# Transmission of a deep trench: comments on the constant beside the logarithm

**On the premises.** Cl atoms enter an isolation trench of width $w=$ 30 nm and depth $d=$ 600 nm. The trench is infinitely long in $y$, atoms do not collide with one another, the side walls neither consume nor release atoms on balance, and every wall impact is followed by diffuse (cosine-law) re-emission. Atoms arrive at the opening with a cosine distribution. The transmission probability $K$ is the fraction of them that reaches the plane $z=d$, where all are removed. Depth $z$ is counted from the opening. Lengths without a unit are in multiples of $w$, so the depth is $a=d/w=$ 20. Abbreviate $R=\sqrt{1+a^2}$.

**On "the hop distribution follows from the cosine law".** Let $x$ be the wall normal and $\mathbf u$ the unit vector of emission. Under the cosine law the pair $(u_y,u_z)$ is uniform on the unit disc, with density $1/\pi$. Write $u_y=t$ and $u_z=\sqrt{1-t^2}\,\sin\varphi$, where $\varphi$ is the angle to the normal in the $xz$ plane. The area element is $\sqrt{1-t^2}\,\cos\varphi\,dt\,d\varphi$, and $\int_{-1}^{1}\sqrt{1-t^2}\,dt=\pi/2$. The density of $\varphi$ is therefore $\tfrac12\cos\varphi$. A hop to the opposite wall changes the depth by $s=\tan\varphi$, so its density is

$$k(s)=\frac{1}{2(1+s^2)^{3/2}} .$$

For large $s$ this falls as $1/(2s^3)$, and $\int s^2k\,ds$ diverges logarithmically.

## An attempt that is wrong

**Wrong from here to the end of this section.** Let the flux onto the walls fall linearly, $u=1-z/a$, in units of the flux at the opening. A hop of length $s$ crosses a given plane if it starts within a distance $s$ of that plane, and the fluxes at its two ends differ by $s/a$. With two walls, the net flow through the plane is

$$K=2\int_0^{a}s\,k(s)\,\frac{s}{a}\,ds=\frac1a\left(\operatorname{arsinh}a-\frac aR\right).$$

The upper limit is $a$ because no hop between the walls exceeds the depth. For $a\gg1$ the bracket is $\ln(2a)-1$. The logarithm grows without bound and the constant does not, so the constant is dropped:

$$K=\frac wd\ln\frac{2d}{w}.$$

Wrong answer for the trench: $K=$ 0.184.

## The symptom

**On "no hop exceeds the depth".** The flow is the same through every plane, so the middle one may be chosen. There a full set of starting points within a distance $s$ exists on both sides only for $s\le a/2$. Cutting the integral at $a/2$ and dropping the constant again gives $K=(w/d)\ln(d/w)$, which is 0.150 for the trench. The two answers have the same leading behaviour, yet they differ by $\ln 2/\ln a$, or 23.1 percent of the smaller one. A result that moves this much with an arbitrary cut-off has not been determined.

**On "for $d$ much larger than $w$".** The relative gap $\ln2/\ln a$ falls below a tolerance $\epsilon$ when $a>2^{1/\epsilon}$. For 5 percent this requires $a>$ 1.05 × 10⁶, which at the given width is a depth of 31.5 mm.

## The faulty line

The fault is the step from $\ln(2a)-1$ to $\ln(2a)$, used to obtain a number. Dropping a bounded term is correct for the limit of $aK/\ln a$. It is not correct for the value of $K$ at a given $a$. Keeping the $-1$ would not mend the attempt either, because the cut-off and the atoms exchanged directly with the two ends contribute terms of the same order. All of these have to be counted together.

## The mended derivation

**On the balance that the linear profile replaces.** A wall element at depth $z$ sees the opening with probability

$$G(z)=\int_z^\infty k(s)\,ds=\frac12\left(1-\frac{z}{\sqrt{1+z^2}}\right),$$

and the plane $z=a$ with probability $G(a-z)$. The wall flux obeys

$$u(z)=G(z)+\int_0^a k(z-z')\,u(z')\,dz' .$$

The fraction that crosses without touching a wall is $F=R-a$. Adding the atoms that leave the walls through the bottom gives

$$K=F+2\int_0^a u(z)\,G(a-z)\,dz .$$

**On why bounds are available.** Since $k$ is even, the balance is that of a resistor network. The opening is held at potential 1 and the bottom at 0, and $k(z-z')\,dz\,dz'$ is the conductance between elements of opposite walls. By Dirichlet's principle $K$ is the minimum over trial profiles $v$ of

$$E[v]=F+2\int_0^a\! G(z)(1-v)^2dz+2\int_0^a\! G(a-z)\,v^2dz+\int_0^a\!\!\int_0^a\! k(z-z')\,[v(z)-v(z')]^2dz\,dz' .$$

Setting the first variation to zero returns the balance for $u$, because $G(z)+G(a-z)+\int_0^a k(z-z')\,dz'=1$.

**Upper bound.** Insert the linear profile $v=1-z/a$. The two end terms are equal, and together they give

$$\frac{4}{a^2}\int_0^a z^2G(z)\,dz=\frac{2}{3a^2}\left(a^3-R^3+3R-2\right).$$

The double integral is $W/a^2$ with

$$W=2\int_0^a(a-s)\,s^2k(s)\,ds=a\left(\operatorname{arsinh}a-\frac aR\right)-\left(R+\frac1R-2\right).$$

Therefore

$$K\le K_+=F+\frac{2}{3a^2}\left(a^3-R^3+3R-2\right)+\frac{W}{a^2}.$$

For large $a$ the three terms, multiplied by $a$, tend to $\tfrac12$, to $1$ and to $\ln(2a)-2$. Hence

$$aK_+=\ln(2a)-\tfrac12+o(1).$$

**Lower bound.** Choose a flow instead of a profile. Between elements of opposite walls let $k(s)\,s$ run downwards, with $s=z'-z$. From the opening into each wall element let

$$q(z)=\int_z^\infty s\,k(s)\,ds=\frac{1}{2\sqrt{1+z^2}}$$

run, and from each element to the bottom $q(a-z)$. No atoms accumulate on the walls, because $s\,k(s)$ is odd and its integral over all $s$ vanishes. The total flow is $\Phi=2\int_0^a q\,dz=\operatorname{arsinh}a$.

The sum of flow squared over conductance is $W$ for the links between the walls. For the links to the ends, $q^2/G=\tfrac12\left(1+z/\sqrt{1+z^2}\right)$. Two walls and two ends then contribute

$$4\int_0^a\frac{q^2}{G}\,dz=2(a+R-1).$$

For a conserved flow, $\Phi$ times the unit potential difference equals the sum over links of flow times potential drop. The Cauchy–Schwarz inequality bounds the square of this sum by the product of $W+2(a+R-1)$ and the wall part $K-F$ of the minimum. This gives

$$K\ge K_-=F+\frac{(\operatorname{arsinh}a)^2}{W+2(a+R-1)} .$$

With $L=\ln(2a)$ the large-depth form is

$$aK_-=\frac12+\frac{L^2}{L+2}+o(1)=L-\frac32+\frac{4}{L+2}+o(1).$$

**The result with its constant in place.** The two bounds together state

$$K=\frac wd\left[\ln\frac{2d}{w}+C\right],\qquad -\frac32+o(1)\le C\le-\frac12+o(1).$$

Here $C$ may depend on $d/w$, but it stays bounded. Dividing by $\ln(d/w)$ proves $K\sim(w/d)\ln(d/w)$. The same two lines show that the wrong answer, which sets $C=0$, exceeds $K$ at every sufficiently large depth.

The wrong answer runs above both bounds throughout the plotted range, and its distance from the upper one does not close as the trench deepens, whereas $\ln(d/w)$ starts below the lower bound and then passes between the two. Plotted against $d/w$ is the transmission multiplied by $d/w$, which leaves the logarithm and its constant; no other parameter enters. The vertical line marks the trench with $d/w=$ 20.

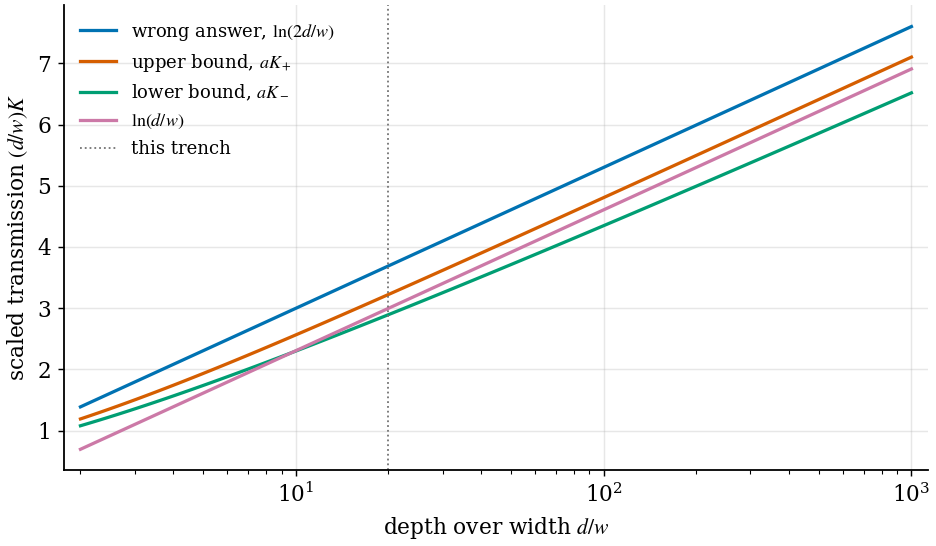

**On "no depth-independent Knudsen diffusivity".** Let $n$ be the density of arriving atoms, defined so that their flux at the opening is $n\bar v/4$, with mean speed $\bar v=\sqrt{8k_BT/\pi m}$. Define $D$ by equating the transmitted flux $Kn\bar v/4$ to $Dn/d$. Then

$$D=\frac{\bar v\,d}{4}K=\frac{\bar v\,w}{4}\left[\ln\frac{2d}{w}+C\right],$$

which grows without bound as $d$ increases at fixed $w$. No value of $D$ that depends on $w$ and $\bar v$ alone can serve all depths.

## Size of the error in this trench

**On the number to compare with.** The bounds $K_-$ and $K_+$ are explicit. A sharper upper bound comes from minimising $E$ over profiles that are constant on 100 strips of equal width $b$. With $h_m=\sqrt{1+m^2b^2}$ and strips numbered from $i=0$, the strip values $v_i$ satisfy

$$b\,v_i=T_i+\sum_j S_{ij}v_j,$$

$$T_i=\tfrac12\left(b-h_{i+1}+h_i\right),\qquad S_{ij}=\tfrac12\left(h_{i-j+1}+h_{i-j-1}-2h_{i-j}\right).$$

The minimum is $K_s=1-2\sum_iT_iv_i$. It is an upper bound on $K$ because step profiles are admissible trials.

| Quantity | Value for the trench |
|---|---|
| lower bound $K_-$ | 0.145 |
| strip bound $K_s$ | 0.154 |
| linear-profile bound $K_+$ | 0.161 |
| wrong answer $(w/d)\ln(2d/w)$ | 0.184 |

The wrong answer lies above both upper bounds, so it is excluded without knowledge of the exact $K$. Since $K_-\le K\le K_s$, it overstates the transmission by at least 19.6 percent and at most 27.5 percent. The flux of Cl atoms at the trench floor is $K$ times that at the opening, so it is overstated by the same fraction. Neither the mass of the atom nor the temperature enters this error.

**On the form with $\ln(d/w)$.** Its value, 0.150, lies between $K_-$ and $K_s$ and differs from $K_s$ by 2.8 percent. The leading-order argument cannot claim this closeness as its own, since it gives $\ln(d/w)$ and $\ln(2d/w)$ equal standing. The bounds are what separate them here.

**On the diffusivity of Cl.** At an assumed gas temperature of 400 K and an atomic mass of 35.45 amu, $\bar v=$ 489 m/s. Using $K_s$ gives $D\le$ 0.113 cm²/s for the trench. For a trench of the same width and ten times the depth, $K_-$ gives $D\ge$ 0.183 cm²/s. The second value exceeds the first, so a diffusivity fitted at one depth fails at the other.